# Phosphorus in germanium: the constant matrix count behind the relative sensitivity factor

**Premises and conventions.** An implanted standard of dose $D$ is sputtered to depth $d$ in $N$ cycles of equal depth. The crater contains the whole dose. Cycle $i$ is centred at $z_i=(i-\tfrac12)d/N$ and gives $I_i$ phosphorus counts, of which $I_b$ are a constant background, and $M_i$ counts of a germanium reference ion. The relative sensitivity factor RSF, a concentration independent of depth, is defined by

$$C_i=\mathrm{RSF}\,\frac{I_i-I_b}{M_i}.$$

## (a) Where the assumption enters

The concentrations must add up to the dose:

$$D=\frac dN\sum_i C_i=\mathrm{RSF}\,\frac dN\sum_i\frac{I_i-I_b}{M_i}.$$

Setting $M_i=I_m$ for every cycle takes the matrix count out of the sum:

$$\mathrm{RSF}_0=\frac{D\,N\,I_m}{d\left(\sum_i I_i-N I_b\right)}.$$

This step is the assumption under examination.

## (b) Correction for a drifting matrix count

Let the collection efficiency drift linearly with depth, by the same factor for both ions, while the depth per cycle stays constant. Then

$$M_i=I_m\left[1+\varepsilon\left(\frac{2z_i}{d}-1\right)\right].$$

The bracketed depth terms sum to zero over the crater, so $I_m$ is now the mean matrix count. The definition of RSF gives the net phosphorus signal:

$$\sum_i(I_i-I_b)=\frac1{\mathrm{RSF}}\sum_i C_iM_i
=\frac{I_m}{\mathrm{RSF}}\,\frac{DN}{d}\left[1+\varepsilon\left(\frac{2\bar z}{d}-1\right)\right],$$

where $\bar z=\sum_i C_iz_i/\sum_i C_i$ is the centroid of the dose. Inserting this sum into $\mathrm{RSF}_0$ yields

$$\boxed{\mathrm{RSF}=\mathrm{RSF}_0\left[1+\varepsilon\left(\frac{2\bar z}{d}-1\right)\right]}$$

For a linear drift no higher powers of $\varepsilon$ appear. The correction vanishes when the centroid lies at half the crater depth. For a shallower centroid and a falling matrix count ($\varepsilon<0$) it is positive: the efficiency averaged over the phosphorus dose is above its mean over the crater, so $\mathrm{RSF}_0$ is too small.

## (c) Size for the implant

The exercise gives these data:

| Quantity | Value |
|---|---|
| $D$ | 10¹⁵ cm$^{-2}$ |
| $d$ | 600 nm |
| $N$ | 200 |
| $I_m$ | 10⁶ counts per cycle |
| $I_b$ | 5 counts per cycle |
| $\sum_i I_i$ | 4.2 × 10⁵ counts |

The model takes an assumed drift $\varepsilon=$ −0.06 and a Gaussian phosphorus profile, sampled at the cycle centres, with assumed peak depth 150 nm and assumed standard deviation 40 nm. The profile is normalised to $D$ within the crater.

1. The centroid is $\bar z=$ 150 nm.
2. The constant-count formula gives $\mathrm{RSF}_0=$ 7.955 × 10²¹ cm$^{-3}$.
3. The relative correction is $\varepsilon(2\bar z/d-1)=$ 3.00 %.
4. The corrected factor is $\mathrm{RSF}=$ 8.194 × 10²¹ cm$^{-3}$.

For an unknown phosphorus concentration in germanium, measured under conditions with the same RSF, $C=\mathrm{RSF}\,(I_i-I_b)/M_i$. Using $\mathrm{RSF}_0$ instead would report a concentration too low by 2.91 % of its value in this model.

The relative centroid depth $\bar z/d$ is varied in the plot of the correction $\varepsilon(2\bar z/d-1)$, with $\varepsilon$ held at −0.06, −0.03 or 0.03 along each line. All three lines cross zero at half the crater depth, and a drift of opposite sign reverses the slope. The vertical line marks this implant, where the assumed drift of −0.06 gives the correction of 3.00 %.

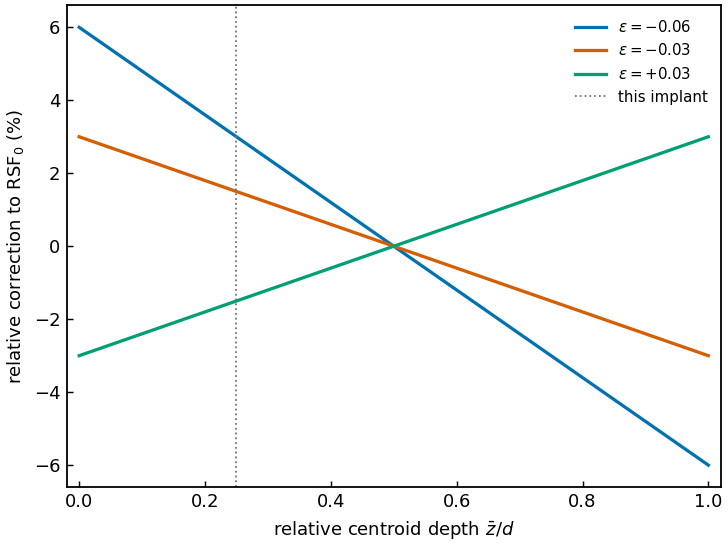

If the individual $M_i$ were recorded, the dose condition in (a) gives the factor without any assumption about the form of the drift:

$$\mathrm{RSF}=\frac{DN}{d\sum_i (I_i-I_b)/M_i}.$$